Switch on a constant power in a 100 nm copper film lying on 300 nm of silicon dioxide, and the metal warms with a delay. The curve below comes from a one-dimensional heat-flow model with rough material values, perfect contacts and the far face of the oxide held at fixed temperature. $U(z)$ is the temperature still missing from its final value at depth $z$, integrated over all time; $\theta_\infty$ is the final rise of the metal. Time has been integrated away, yet the curve's slope still keeps account of the heat.

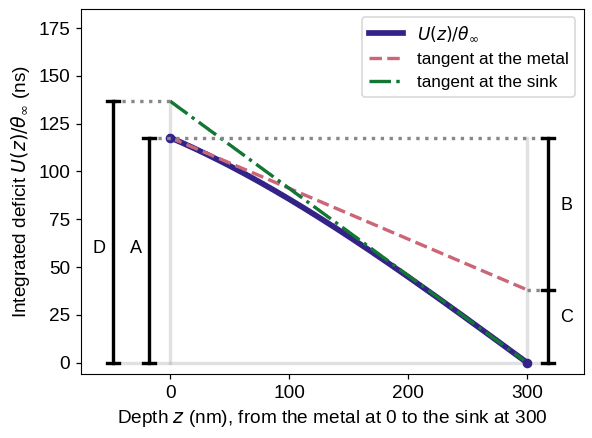

Three of the bars, read by eye to about 2 ns:

| Bar | Length (ns) | What it measures |
|---|---:|---|
| A | 118 | delay of the metal temperature |
| B | 80 | heat finally stored in the metal, divided by the power |
| D | 137 | heat finally stored in metal and oxide, divided by the power |

B and D are the drops of the two tangents across the whole oxide. They measure heat because the flow through any depth lags behind the supplied power until everything above that depth has been filled. The accumulated shortfall is the heat stored above, and Fourier's law makes it proportional to the steepness of $U$. The solid curve therefore steepens on its way to the sink, as each layer of oxide adds its share.

The table gives a quantity for which no bar is drawn: $D-B\approx137-80=57$ ns, the oxide's stored heat alone, in units of time. How much of it delays the metal depends on where it is stored, since heat absorbed close to the sink hardly lowers the metal temperature.

The figure offers a single address for all this heat. Follow the dashed tangent down from the metal, and change to the dash-dotted one where they cross. This bent line is what $U/\theta_\infty$ would be if the oxide stored its heat in one thin sheet at the depth of the crossing. Read that depth on the horizontal axis. The fraction of the oxide's thermal resistance lying between there and the sink is two thirds, so the sheet should delay the metal by $\tfrac23\times57=38$ ns. Adding B gives $80+38=118$ ns, which is bar A.

The crossing thus marks the centroid of the stored heat, and it yields a compact circuit model. The final temperature falls linearly through the oxide, so on average the oxide reaches half the metal's rise, while the sheet reaches two thirds of it. To hold the same heat, the sheet needs $\tfrac12\big/\tfrac23=\tfrac34$ of the oxide's heat capacity. One capacitor of that size, placed at the crossing, reproduces both A and D exactly for any uniform slab in this model. It preserves these time integrals, but not the detailed waveform: the real oxide stores heat at every depth, which is why the solid curve rounds off the corner.